# Current-induced reversal of the field gradient and the burnout snapback line

## Problem

A vertical β-Ga₂O₃ transistor blocks a drain voltage when an ion strike opens a conducting filament through its n drift layer. Electrons enter the filament from the source side and cross the layer to the n⁺ drain. Find how their charge reshapes the field, and at which current density avalanche begins at the n/n⁺ interface.

**Conventions.** The depth $x$ runs from the source side of the drift layer, $x=0$, to the n/n⁺ interface, $x=W$. The drain is positive, so the electric field points toward $-x$; $E(x)$ denotes its magnitude. $J$ is the magnitude of the electron current density in the filament, $q$ the elementary charge, and $V$ the voltage across the drift layer alone.

**Premises.**

1. Potential and carrier densities in the filament depend on depth alone, and the state is steady.
2. All donors, of uniform density $N$, are ionized. Diffusion is omitted.
3. Electrons move at the saturated velocity $v$ wherever $E\ge E_s$. The layer is fully depleted in the sense that $E\ge E_s$ from $x=0$ to $x=W$.
4. Avalanche begins where $E$ reaches a critical field $E_c$. At this onset the carriers that avalanche generates are not yet counted; part (e) adds them.

**Data.**

| Quantity | Value | Origin |
|---|---|---|
| Layer thickness $W$ | 10 μm | given |
| Donor density $N$ | 10¹⁶ cm⁻³ | given |
| Layer voltage before the strike | 2500 V | given |
| Relative permittivity along a* | 10.2 | compiled value, room temperature, Gopalan 2020 |
| Saturated velocity $v$ | 10⁷ cm/s | assumed |
| Critical field $E_c$ | 400 V/μm | assumed |
| Saturation field $E_s$ | 20 V/μm | assumed |

The wafer normal is taken along a*, and the layer is taken at room temperature. Results that contain $v$, $E_c$ or $E_s$ belong to this model transistor.

**Questions.**

(a) At which current density does the field gradient change sign?

(b) Which voltages and current densities put the n/n⁺ interface at the critical field?

(c) The layer voltage is held at 2500 V. Does the layer stay below $E_c$ before the strike, and which filament current density brings the interface to $E_c$?

(d) A ballast of 0.005 Ω cm² (resistance times filament area, given) is put in series with the filament, with the supply at 2500 V. What is the new threshold?

(e) Under which condition do the holes from the avalanche raise the interface field further?

## Results

The results for (a) to (d) are written with the reversal current density and the space-charge resistance of the layer, here meaning resistance times area,

$$J_0=qvN,\qquad r_\mathrm{sc}=\frac{W^2}{2\varepsilon v}.$$

**(a)** The field peak lies at $x=0$ for $J<J_0$ and at the n/n⁺ interface for $J>J_0$. Here $J_0$ is 1.60 × 10⁴ A/cm². The gradient reverses; the field itself keeps its direction.

**(b)** The interface is at $E_c$ on the line

$$V=E_cW-\frac{qW^2}{2\varepsilon}\left(\frac{J}{qv}-N\right)=E_cW-r_\mathrm{sc}(J-J_0),$$

$$J_0\le J\le J_0+\frac{\varepsilon v(E_c-E_s)}{W}.$$

This locus is the burnout snapback line. Its voltage falls as $J$ rises, from $E_cW$ to $(E_c+E_s)W/2$, which is from 4000 V to 2100 V.

**(c)** Before the strike the peak field is 339 V/μm, below $E_c$. The filament brings the interface to $E_c$ at

$$J_\mathrm{th}=J_0+\frac{E_cW-V}{r_\mathrm{sc}},$$

which is 4.31 × 10⁴ A/cm².

**(d)** The ballast $r$ multiplies the threshold by $r_\mathrm{sc}/(r_\mathrm{sc}-r)$ and moves it to 4.74 × 10⁴ A/cm².

**(e)** Let each hole that arrives at $x=0$ release $g$ further electrons into the layer, and let holes drift at the velocity $v_p$. At fixed layer voltage, the avalanche raises the interface field further if $g>v/v_p$.

## Solution

### The field profile

In a steady state without generation, the continuity equation makes $J$ the same at every depth. With a uniform velocity the electron density is therefore uniform too:

$$n=\frac{J}{qv}.$$

The potential depends on depth alone, so the field has no component parallel to the surface. Of the permittivity tensor of the monoclinic crystal, the normal component of the displacement then involves the a*a* element alone. With $\varepsilon=\varepsilon_r\varepsilon_0$ this component is $-\varepsilon E$, and Gauss's law reads

$$\frac{d(-\varepsilon E)}{dx}=q(N-n)
\quad\Longrightarrow\quad
\frac{dE}{dx}=\frac{q}{\varepsilon}\left(\frac{J}{qv}-N\right)=\frac{J-J_0}{\varepsilon v}.$$

The right side is uniform, so $E(x)$ is a straight line. Its constant follows from $\int_0^W E\,dx=V$:

$$E(x)=\frac{V}{W}+\frac{J-J_0}{\varepsilon v}\left(x-\frac W2\right).$$

At fixed voltage the field at mid-depth stays at $V/W$ whatever the current. The profile is a line that turns about this point, and the current sets its tilt.

### (a) Reversal of the gradient

The gradient has the sign of $J-J_0$. For $J<J_0$ the donors outnumber the electrons and the field falls toward the drain. For $J>J_0$ the electrons outnumber the donors and the field rises toward the drain, so the peak sits at $x=W$. The change comes at

$$J_0=qvN,$$

and the product of 1.602 × 10⁻¹⁹ A s, 10⁷ cm/s and 10¹⁶ cm⁻³ is 1.60 × 10⁴ A/cm².

### (b) The snapback line

For $J\ge J_0$, set the interface field equal to $E_c$ and follow the line back into the layer:

$$E(x)=E_c-\frac{J-J_0}{\varepsilon v}(W-x).$$

Integration over the layer gives

$$V=E_cW-\frac{J-J_0}{\varepsilon v}\,\frac{W^2}{2}=E_cW-r_\mathrm{sc}(J-J_0).$$

Substituting $J_0=qvN$ turns this into the form with $J/(qv)-N$. The slope is

$$\frac{dV}{dJ}=-\frac{W^2}{2\varepsilon v}=-r_\mathrm{sc}.$$

The voltage falls because the peak is pinned at $E_c$ while a steeper gradient lowers the field everywhere else.

The smallest field on this branch is at the source side,

$$E(0)=E_c-\frac{(J-J_0)W}{\varepsilon v}.$$

Premise 3 requires $E(0)\ge E_s$, which sets the upper end of the current range. At that end the mean field is $(E_c+E_s)/2$, and the voltage is $(E_c+E_s)W/2$. Below this voltage the line has no point: the two end fields add up to $2V/W$, so an interface at $E_c$ would leave less than $E_s$ at $x=0$.

The numbers follow in order:

- The permittivity $\varepsilon$ is 10.2 × 8.854 × 10⁻¹⁴ A s/(V cm), or 9.03 × 10⁻¹³ A s/(V cm).
- The space-charge resistance $W^2/(2\varepsilon v)$ is 0.0554 V cm²/A, which is the same number of Ω cm².
- The range of $J$ ends at 5.03 × 10⁴ A/cm².

| $J$ (A/cm²) | $V$ on the line (V) | $E(0)$ (V/μm) | $E(W)$ (V/μm) |
|---|---|---|---|
| 1.60 × 10⁴ | 4000 | 400 | 400 |
| 2 × 10⁴ | 3780 | 356 | 400 |
| 3 × 10⁴ | 3226 | 245 | 400 |
| 4 × 10⁴ | 2672 | 134 | 400 |
| 5.03 × 10⁴ | 2100 | 20 | 400 |

For $J<J_0$ the same argument applies with the peak at $x=0$. The onset voltage is then $E_cW-r_\mathrm{sc}(J_0-J)$, which rises with $J$. Both branches together read

$$V=E_cW-r_\mathrm{sc}\,|J-J_0|.$$

At $J=0$ this gives the static avalanche voltage of the layer,

$$V_B=E_cW-\frac{qNW^2}{2\varepsilon},$$

which is 3113 V.

### (c) Threshold at fixed voltage

The profile gives the two end fields as

$$E(0)=\frac VW-\frac{r_\mathrm{sc}}{W}(J-J_0),\qquad
E(W)=\frac VW+\frac{r_\mathrm{sc}}{W}(J-J_0).$$

Before the strike $J=0$, and the peak is at the source side. It amounts to 339 V/μm, below the assumed $E_c$ of 400 V/μm. This agrees with a layer voltage below $V_B$.

Solving $E(W)=E_c$ for $J$ gives

$$J_\mathrm{th}=J_0+\frac{E_cW-V}{r_\mathrm{sc}}.$$

The voltage difference $E_cW-V$ is 1500 V. Divided by 0.0554 V cm²/A, it gives 2.71 × 10⁴ A/cm². Adding $J_0$ yields a threshold of 4.31 × 10⁴ A/cm².

The approach to this threshold has two stages:

| State at 2500 V | $J$ (A/cm²) | $E(0)$ (V/μm) | $E(W)$ (V/μm) |
|---|---|---|---|
| Blocking | 0 | 339 | 161 |
| $J=J_0$ | 1.60 × 10⁴ | 250 | 250 |
| $J=2J_0$ | 3.20 × 10⁴ | 161 | 339 |
| $J=J_\mathrm{th}$ | 4.31 × 10⁴ | 100 | 400 |

Up to $J_0$ the filament lowers the peak field, since its electrons offset donor charge. From $J_0$ to $2J_0$ the peak grows back to its blocking value, now at the opposite end of the layer. Beyond $2J_0$ the peak exceeds that value. The remaining distance to avalanche is

$$J_\mathrm{th}-2J_0=\frac{V_B-V}{r_\mathrm{sc}},$$

so the static voltage margin, divided by the space-charge resistance, is the current margin beyond $2J_0$.

The blocking profile and the profile at $2J_0$ are mirror images about mid-depth, whereas the steeper profile at $J_\mathrm{th}$ reaches $E_c$ at the n/n⁺ interface. The field $E(x)$ is plotted for the four states of the table, with the layer voltage held at 2500 V, the thickness at 10 μm and the donor density at 10¹⁶ cm⁻³. All four lines cross at mid-depth, and the one for $J=J_0$ is flat.

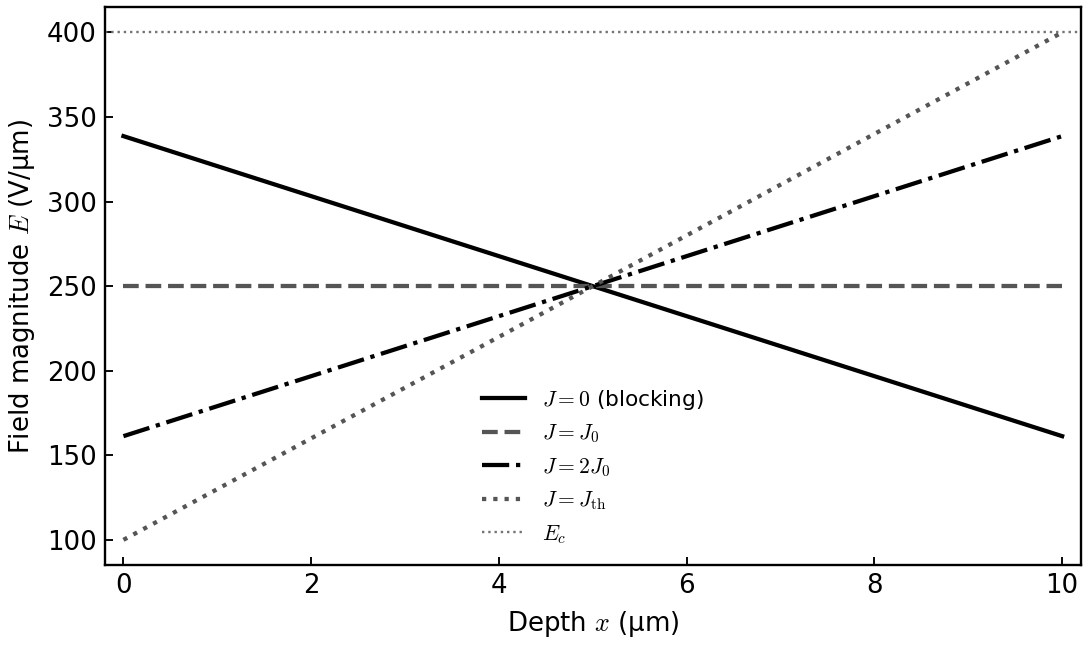

The threshold can also be read as a doping rule. Let $N_V$ be the donor density at which the layer would reach $E_c$ at the voltage $V$ without any current:

$$N_V=\frac{2\varepsilon(E_cW-V)}{qW^2},\qquad J_\mathrm{th}=qv(N+N_V).$$

Here $N_V$ is 1.69 × 10¹⁶ cm⁻³. At fixed $V$ and $W$, more doping raises the filament threshold by $qv$ per added donor density and lowers the static margin. The two demands meet at $N=N_V$, where the static margin is zero and the filament threshold is $2qvN_V$.

### (d) Series ballast

With a supply voltage $V_0$ and a ballast $r$, the layer voltage is $V=V_0-rJ$. The interface field becomes

$$E(W)=\frac{V_0-rJ}{W}+\frac{r_\mathrm{sc}}{W}(J-J_0),\qquad
\frac{dE(W)}{dJ}=\frac{r_\mathrm{sc}-r}{W}.$$

The current raises the interface field if $r<r_\mathrm{sc}$. In that case, provided premise 3 still holds there, $E(W)=E_c$ is reached at

$$J_\mathrm{th}(r)=\frac{E_cW-V_0+r_\mathrm{sc}J_0}{r_\mathrm{sc}-r}
=\frac{r_\mathrm{sc}}{r_\mathrm{sc}-r}\,J_\mathrm{th}(0).$$

For 0.005 Ω cm² the factor is 1.10, and the threshold is 4.74 × 10⁴ A/cm². The layer voltage there is 2263 V. This lies above the lower end of the line, 2100 V, so premise 3 holds at the new threshold.

With $r\ge r_\mathrm{sc}$, that is 0.0554 Ω cm² or more, the interface field no longer grows with the current. A layer that blocks $V_0$ below $E_c$ then keeps its n/n⁺ interface below $E_c$ for every current that satisfies premise 3.

### (e) Feedback from avalanche holes

The snapback line marks an onset. Whether the avalanche strengthens itself depends on the carriers it creates.

Let the avalanche occupy a thin region at $x=W$. Its electrons leave into the n⁺ drain, while its holes cross the whole layer with current density $J_p$ and uniform velocity $v_p$. Each hole that arrives at $x=0$ releases $g$ further electrons from the source side. The carrier densities in the layer become

$$n=\frac{J+gJ_p}{qv},\qquad p=\frac{J_p}{qv_p}.$$

The net negative charge density is now $q(n-p-N)$. At fixed layer voltage the profile still turns about mid-depth, hence

$$E(W)=\frac VW+\frac{W}{2\varepsilon}\left(\frac{J+gJ_p}{v}-\frac{J_p}{v_p}-qN\right),$$

$$\frac{\partial E(W)}{\partial J_p}=\frac{W}{2\varepsilon}\left(\frac gv-\frac1{v_p}\right).$$

The derivative is positive if $g>v/v_p$. The released electrons then add more negative charge than the holes cancel, and the interface field climbs above $E_c$ at constant voltage. If $g<v/v_p$, the hole charge prevails and lowers the interface field. A falling onset line thus becomes a self-reinforcing avalanche at fixed voltage when the source side answers the holes with enough electrons.